# Best overlap versus lowest energy in H⁻

Truncating a natural expansion maximises overlap. The attempt below **wrongly** concludes that it also minimises energy.

## Premises

Use atomic units and a fixed nucleus: $H=h(1)+h(2)+1/r_{12}$, with $h=-\tfrac12\nabla^2-1/r$. In real orthonormal orbitals, a real normalised singlet has a symmetric spatial coefficient matrix $C$. Diagonalising it gives

$$\Psi=\sum_k c_k\,\phi_k(1)\phi_k(2),\qquad |c_1|\ge|c_2|\ge\dots$$

The density matrix $2CC^{\mathsf T}$ has occupations $n_k=2c_k^2$. A triplet's antisymmetric $C$ instead reduces to $2\times2$ blocks with off-diagonal entries $\pm d_k$, each giving the occupation $2d_k^2$ twice.

By the Eckart–Young theorem, the first $m$ singlet terms form the best rank-$m$ approximation in norm, with squared error $\sum_{k>m}c_k^2$ before renormalisation.

Model H⁻ with two normalised s functions proportional to $e^{-\zeta_\mu r}$, with assumed exponents 1.0 and 0.3. For $p=\zeta_\mu+\zeta_\nu$ and $q=\zeta_\kappa+\zeta_\lambda$, the overlap, one-electron and repulsion integrals (electron 1 in $\mu\nu$) are

$$S_{\mu\nu}=\frac{8(\zeta_\mu\zeta_\nu)^{3/2}}{p^3},\qquad h_{\mu\nu}=\frac{S_{\mu\nu}}{2}(\zeta_\mu\zeta_\nu-p),$$

$$(\mu\nu|\kappa\lambda)=S_{\mu\nu}S_{\kappa\lambda}\frac{pq(p^2+3pq+q^2)}{2(p+q)^3}.$$

The lowest of the three singlets has $E_0=-0.51254$ hartree, $c_1=0.9661$ and $c_2=-0.2583$.

## The wrong attempt

Find the lowest singlet energy at $m=1$.

1. Among normalised products $u(1)u(2)$, the choice $u=\phi_1$ overlaps $\Psi$ best.
2. Since $\Psi$ minimises the energy, the closest product has the lowest energy.
3. The minimum is therefore $\langle\phi_1\phi_1|H|\phi_1\phi_1\rangle=-0.48461$ hartree. **(Wrong.)**

**Predict:** if line 3 were right, what slope would the energy have when $\phi_1$ is rotated towards $\phi_2$?

## The symptom

The slope would vanish. Take $u=\phi_1\cos\theta+\phi_2\sin\theta$, with both orbitals positive at large $r$. Numerical differentiation gives $E'(0)=0.0371$ hartree per radian, so a small negative rotation undercuts the supposed minimum.

**Predict:** which line fails?

## The faulty line

Line 2. Expand a normalised trial function in the model's singlet eigenstates, with real amplitudes $a_n$ and ascending energies $E_n$:

$$1-a_0^2=\sum_{n>0}a_n^2,\qquad E-E_0=\sum_{n>0}a_n^2(E_n-E_0).$$

Overlap weights all errors equally; energy weights each by its excitation energy. Minimising one sum need not minimise the other.

## The mended derivation

Minimise the energy itself. With $x=\cos\theta$, $y=\sin\theta$ and integrals now over $\phi_1,\phi_2$,

$$\begin{aligned}E(\theta)={}&2(h_{11}x^2+2h_{12}xy+h_{22}y^2)+(11|11)x^4+4(11|12)x^3y\\&+[2(11|22)+4(12|12)]x^2y^2+4(12|22)xy^3+(22|22)y^4.\end{aligned}$$

Hence $E'(0)=4[h_{12}+(11|12)]$.

**Predict:** does the eigenvalue equation for $\Psi$ make this bracket vanish?

Project that equation on $\phi_1(1)\phi_2(2)$, which is orthogonal to $\Psi$:

$$c_1[h_{12}+(11|12)]+c_2[h_{12}+(12|22)]=0.$$

The discarded term was balancing the bracket. Eliminating $h_{12}$ gives

$$E'(0)=\frac{4c_2}{c_1+c_2}\,[(11|12)-(12|22)]=0.0371,$$

which reproduces the symptom. Solving $E'(\theta)=0$ locates the global minimum at $\theta_*=-0.0248$ rad. As each product is a closed-shell determinant's spatial part, this is the restricted Hartree–Fock solution in the basis.

## The size of the error

| Orbital | $a_0^2$ | $a_1^2$ | $a_2^2$ | $E$ (hartree) |
|---|---|---|---|---|
| Natural, $\theta=0$ | 0.9333 | 0.0080 | 0.0587 | -0.48461 |
| Optimised, $\theta=\theta_*$ | 0.9318 | 0.0150 | 0.0532 | -0.48507 |

The optimised orbital loses overlap but gains by moving weight from the upper excited state, 0.437 hartree above $E_0$, to the lower, 0.281 hartree above it.

The rotation angle $\theta$ is varied in the plot at fixed exponents 1.0 and 0.3, with the energy error $E-E_0$ and the overlap error $1-a_0^2$ each divided by its value at $\theta=0$. The overlap error is smallest at the natural orbital, $\theta=0$, where the energy error still has a positive slope. The energy reaches its minimum, the Hartree–Fock value, at $\theta_*=-0.0248$ rad, where the overlap error has already grown.

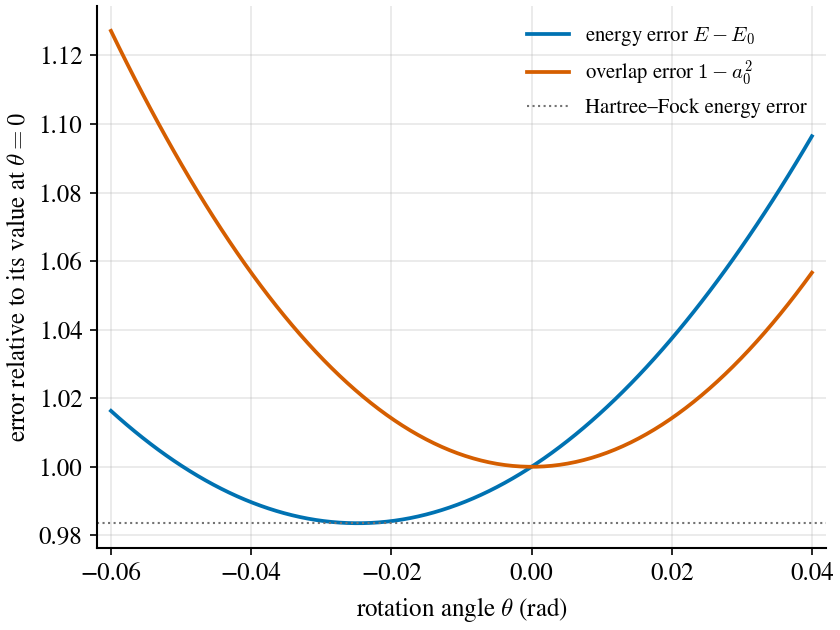

Line 3 is thus an upper bound to the rank-one minimum. In this model it lies too high by 0.460 millihartree (12.5 meV), or 1.7% of the correlation energy's magnitude, $E(\theta_*)-E_0$.